Limits and scaling of the quantum Cramér–Rao bound for a dephased spin magnetometer

1. The bound

I take a smooth family ρ(θ) of density matrices of finite dimension and constant rank, and write ∂ for d/dθ at a working point θ₀. The symmetric logarithmic derivative is a Hermitian L with

∂ρ = (Lρ + ρL)/2.  (1)

In the eigenbasis of ρ, with eigenvalues λᵢ, this gives Lᵢⱼ = 2⟨i|∂ρ|j⟩/(λᵢ + λⱼ) wherever λᵢ + λⱼ > 0. I set the other elements to zero. Summing over the same pairs, the quantum Fisher information is

F_Q = Tr(ρL²) = 2 Σ |⟨i|∂ρ|j⟩|²/(λᵢ + λⱼ).  (2)

A measurement is a set of θ-independent positive operators Eₘ that sum to 1 (a POVM). Its probabilities pₘ = Tr(ρEₘ) carry the classical information F_C = Σ (∂pₘ)²/pₘ, summed over pₘ > 0. By (1), ∂pₘ = Re Tr(ρLEₘ). The Cauchy–Schwarz inequality for the operators √Eₘ √ρ and √Eₘ L √ρ gives (∂pₘ)² ≤ pₘ Tr(ρLEₘL), and summing yields F_C ≤ F_Q.

I call an estimator locally unbiased if its mean equals θ₀ and has unit slope there. For ν independent runs and F_Q > 0, the classical Cramér–Rao inequality bounds its variance:

Var(θ_est) ≥ 1/(νF_C) ≥ 1/(νF_Q).  (3)

Projecting on the eigenvectors of L, with eigenvalues ℓₘ, gives ∂pₘ = ℓₘpₘ and hence F_C = F_Q. The estimator θ₀ + (sample mean of ℓ)/F_Q is then locally unbiased and attains (3) at θ₀.

Two special cases follow. For a pure state evolving under exp(−iθG), with G Hermitian, differentiating ρ² = ρ gives L = 2∂ρ = −2i[G, ρ], so F_Q = 4 Var(G). For a Gibbs state with a temperature-independent Hamiltonian H and θ = T, differentiation gives L = (H − ⟨H⟩)/(k_B T²), so F_Q = Var(H)/(k_B² T⁴).

2. The spin model

I model the nitrogen-vacancy (NV) electron spin as two levels with

H = (ħ/2)[ω₀ + γB + ξ(t)]σ_z,  γ = gμ_B/ħ.

The field B is the unknown. The frequency noise ξ is Gaussian, with zero mean and correlation ⟨ξ(t)ξ(0)⟩ = b² exp(−|t|/τ). The spin starts along +x and precesses freely for a time t. In the frame rotating at ω₀, the noise-averaged state is

ρ = [1 + C(σ_x cos φ + σ_y sin φ)]/2,  φ = γBt,  C = exp(−χ).

Here χ is half the variance of the accumulated noise phase:

χ = b² ∫₀ᵗ (t − s) exp(−s/τ) ds = b²τ²[t/τ − 1 + exp(−t/τ)].  (4)

The derivative of the Bloch vector with respect to B is perpendicular to the vector itself, so (1) is solved by

L = γtC(−σ_x sin φ + σ_y cos φ),  F_Q = γ²t²C².  (5)

At C = 1 this is 4 Var(G) with G = γtσ_z/2. For t ≪ τ, (4) gives χ = (b²t²/2)[1 − t/(3τ) + …]. For t ≫ τ it gives χ = b²τ(t − τ), plus the decaying term b²τ² exp(−t/τ). The leading terms cross at t = 2τ.

3. Dimensional analysis

Each run costs t plus a dead time t_d. I assume that every run has an independent realization of ξ, and treat ν = t_tot/(t + t_d) as continuous, with t_tot the total time spent. The times t, τ and t_d form three pure numbers with b:

x = bt,  r = bτ,  d = bt_d.

By (3) and (5), the smallest standard deviation of the field estimate is

ΔB = (1/γ) √(b/t_tot) f(r, d),
f = min over x of √(x + d) exp(χ)/x,  (6)

with χ = rx − r² + r² exp(−x/r). Setting the logarithmic derivative to zero gives

2rx[1 − exp(−x/r)] = 1 + d/(x + d).  (7)

The left side rises from zero without bound and the right side does not increase, so the optimum is unique. It lies between x₀, where the left side equals 1, and x∞, where it equals 2.

Because ln f is stationary in x, I obtain each first-order correction below by evaluating the perturbation at the unperturbed optimum.

4. Slow and fast noise at zero dead time

For r ≫ 1, χ = x²/2 − x³/(6r) + …, and (7) gives x₀ = 1/√2 + 1/(8r) + …. Evaluating the cubic term at x = 1/√2,

f = (2e)^(1/4) [1 − 1/(12√2 r) + …].  (8)

To leading order ΔB scales as √b and is independent of τ.

For r ≪ 1, χ = rx − r² and x₀ = 1/(2r), so

f = √(2er) exp(−r²) = √(2er) (1 − r² + …).  (9)

The dropped term of χ is r² exp[−1/(2r²)] at this optimum. Now ΔB scales as b√τ, and the best precession time is T₂/2, where T₂ = 1/(b²τ).

The leading terms of (8) and (9) cross at r = 1/√(2e) = 0.429. Solving (7) there, I find that f is 0.84 times their common value.

The ratio r = bτ runs from fast to slow noise in the plot, which compares the numerical optimum f(r, 0) at zero dead time with the leading terms: √(2er) to the left of their crossing and (2e)^(1/4) = 1.53 to the right. The optimum rises smoothly from one limit to the other and stays below both. The gap is largest at the crossing, where f = 1.28.

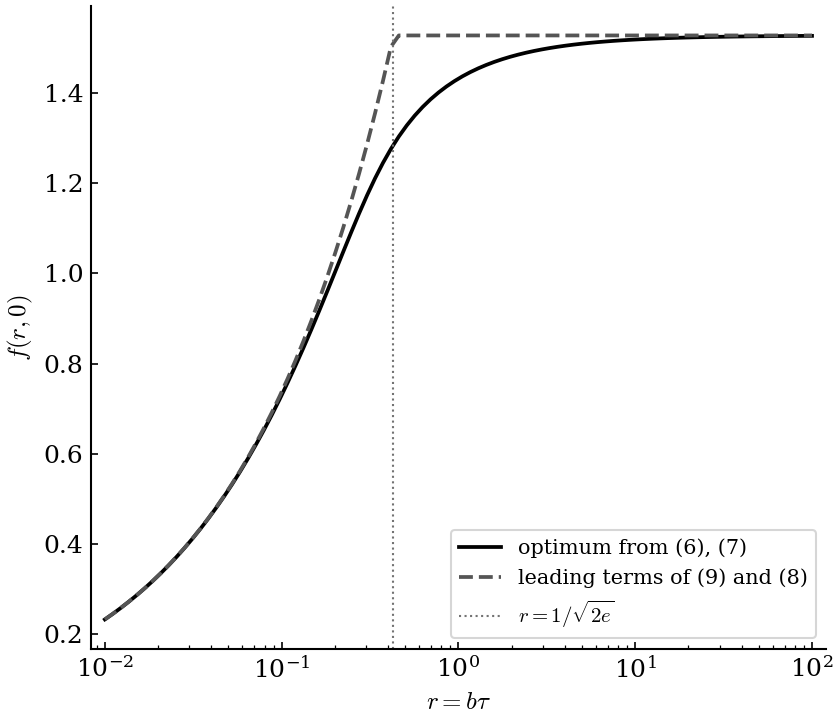

5. Short and long dead time

For d ≪ x₀, expanding √(x + d) gives

f(r, d) = f(r, 0) [1 + d/(2x₀) + …].  (10)

For d ≫ x∞, the optimum approaches x∞. With K = exp[χ(x∞)]/x∞,

f(r, d) = K√d [1 + x∞/(2d) + …].  (11)

The leading terms cross at d_c = [f(r, 0)/K]².

Slow noise has x∞ = 1 and K = √e, so d_c = √(2/e) = 0.858. Fast noise has x∞ = 1/r and K = er, so d_c = 2/(er), which means t_d = 2T₂/e.

Across the whole range of dead times, the best precession time therefore grows by a factor √2 for slow noise and 2 for fast noise. The scaling of ΔB changes from √b to b in the first case, and from 1/√T₂ to 1/T₂ in the second.

6. Numbers for the model

I assume g = 2, so γ = 1.76 × 10¹¹ s⁻¹ T⁻¹, and a noise amplitude b = 1 μs⁻¹ in angular frequency. The values of τ and t_d in the table are also assumed, so all results are the model's. For t_tot = 1 s, the prefactor in (6) is 5.69 nT.

τ (μs) | t_d (μs) | best t (μs) | ΔB from (6), (7) (nT) | ΔB from expansion (nT)
0.1 | 0 | 5 | 4.15 | 4.15, by (9)
10 | 0 | 0.720 | 8.63 | 8.63, by (8)
10 | 0.1 | 0.761 | 9.19 | 9.23, by (10)
10 | 10 | 1.00 | 30.6 | 30.6, by (11)

Each expansion, kept to its first correction, is within 1% of the numerical optimum. The noise crossover lies at τ = 0.429 μs. For τ = 10 μs, the dead-time crossover lies at t_d = 0.877 μs.

7. A misaligned measurement

The axis of L in (5) depends on B. If I measure along an equatorial axis turned from it by ε, the probabilities are (1 ± C sin ε)/2. For 0 < C < 1 this gives

F_C/F_Q = 1/[1 + (1 − C²) tan²ε].  (12)

For small ε the ratio is 1 − (1 − C²)ε² + …. Near ε = π/2 it vanishes as (π/2 − ε)²/(1 − C²). Half the information is lost at tan ε = 1/√(1 − C²). The last table row has C = 0.616, which puts this crossover at 51.8°.

8. The equilibrium spin

I now switch off ξ, take the Gibbs state, and define u = ħ(ω₀ + γB)/(2k_B T) > 0. Then Var(H) = (k_B T u)² sech²u, and the information about temperature obeys

T²F_Q = u² sech²u.  (13)

This is u²(1 − u² + …) for small u and 4u² exp(−2u)[1 − 2 exp(−2u) + …] for large u. The maximum between these regimes lies at u tanh u = 1, where u = 1.20 and T²F_Q = 0.439. For an assumed ω₀/2π = 3 GHz and B = 0, it falls at T = 60.0 mK.

For the field as parameter, the same state has L = −ħγ(σ_z − ⟨σ_z⟩)/(2k_B T), so

F_Q = γ²t_th²,  t_th = ħ sech(u)/(2k_B T).  (14)

Comparison with (5) shows that t_th takes the place of tC. At T = 300 K it is 12.7 fs, against tC = 0.617 μs in the last table row. For equal numbers of runs, the precessing spin therefore reaches a field uncertainty smaller by a factor of 4.8 × 10⁷.